The task is to choose the channel length of an n-channel oxide thin-film transistor used as a saturated transconductor. At 50 MHz its intrinsic transconductance may be at most 3 dB below the static value. The effective mobility is $\mu=10$ cm²/Vs and the gate overdrive $U=10$ V. The mask set offers 8, 10, 12 and 14 µm. We want the longest that qualifies, to keep the pinched-off drain region a small fraction of the channel. The width can be set afterwards, since it scales the current without changing the intrinsic frequency response.

For a small gate signal at constant drain voltage, the gradual-channel model with constant mobility and no diffusion gives

$$\frac{g_m}{g_{m0}}=\frac{1}{D(s)},\qquad s=j\Omega,\qquad \Omega=\frac{\omega L^2}{\mu U},$$

where $g_{m0}$ is the static transconductance, $L$ the channel length and $\omega$ the angular frequency. $D$ is a power series, $D=\sum_k c_k s^k$, with

$$c_0=1,\qquad c_k=\frac{4}{9}\,\frac{c_{k-1}}{k(k+2/3)}.$$

Each term comes from feeding the previous one back into the channel equation as charge that must be supplied. All the coefficients are positive, and each new factor $j$ turns the next step by a quarter turn. The iteration therefore becomes a walk in the complex plane: up, left, down, right. The distance of its end from the origin is the factor by which the transconductance has dropped.

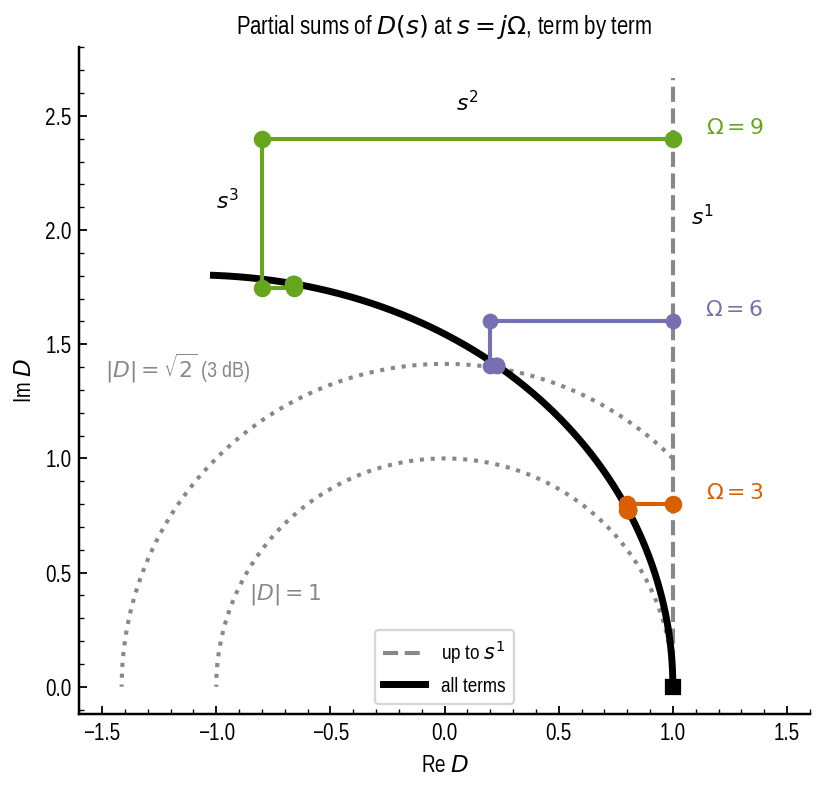

The specification is the outer dotted circle: the walk must end on or inside it. At 50 MHz, $L^2=\Omega\times31.8$ µm², so any $\Omega$ in the figure translates directly into a length.

**Stopping after the first step.** The walk then ends on the dashed line, which is the single pole with the correct low-frequency delay. The line leaves the circle at height 1, where $\Omega=15/4$ and $L=10.9$ µm. This approximation would select the 10 µm mask.

**Completing the walk.** Find the coloured path that ends almost exactly where the black curve crosses the outer circle, and take its $\Omega$ as the limit. It converts to $L\approx13.8$ µm, which admits 12 µm and excludes 14 µm.

The same path shows which terms earn the extra length. Its leftward step removes most of the real part, yet the corner it reaches is still outside the circle. The downward $s^3$ step brings it to the boundary. A second-order model would thus still be too pessimistic at the limit, while the terms after $s^3$ hardly move the end point.

**Choice: 12 µm.** Here $\Omega=4.52$, between the orange and violet-blue paths. Summing the series gives $D\approx0.554+1.124j$, so $|D|=1.25$ and the loss is 2.0 dB, leaving 1.0 dB in hand. In terms of process variation, the product $\mu U$ could fall by the fraction $1-(12/13.8)^2\approx24\%$ before the limit is reached. Since the crossing is read by eye, I would budget 20%.

**The price is phase.** Draw a line from the origin to each of the two crossings of the outer circle. The dashed line crosses at 45°, the familiar phase of a single pole at 3 dB. The black curve crosses much closer to the vertical axis. The leftward step that saves magnitude also rotates $D$, so the channel reaches its 3 dB point with far more lag than a single pole has at its own. At the chosen length the lag is already 64° at 50 MHz. An open-loop stage specified by magnitude can accept that; in a feedback loop, the phase budget may demand a shorter channel even though the 3 dB requirement is met.

The margin belongs to the intrinsic channel. Gate–drain overlap adds its own current at the drain terminal, which must be neutralised in the circuit or subtracted from a measurement before the 3 dB criterion is applied. Contact resistance and the response of the pinched-off region are also outside this budget and need their own allowance.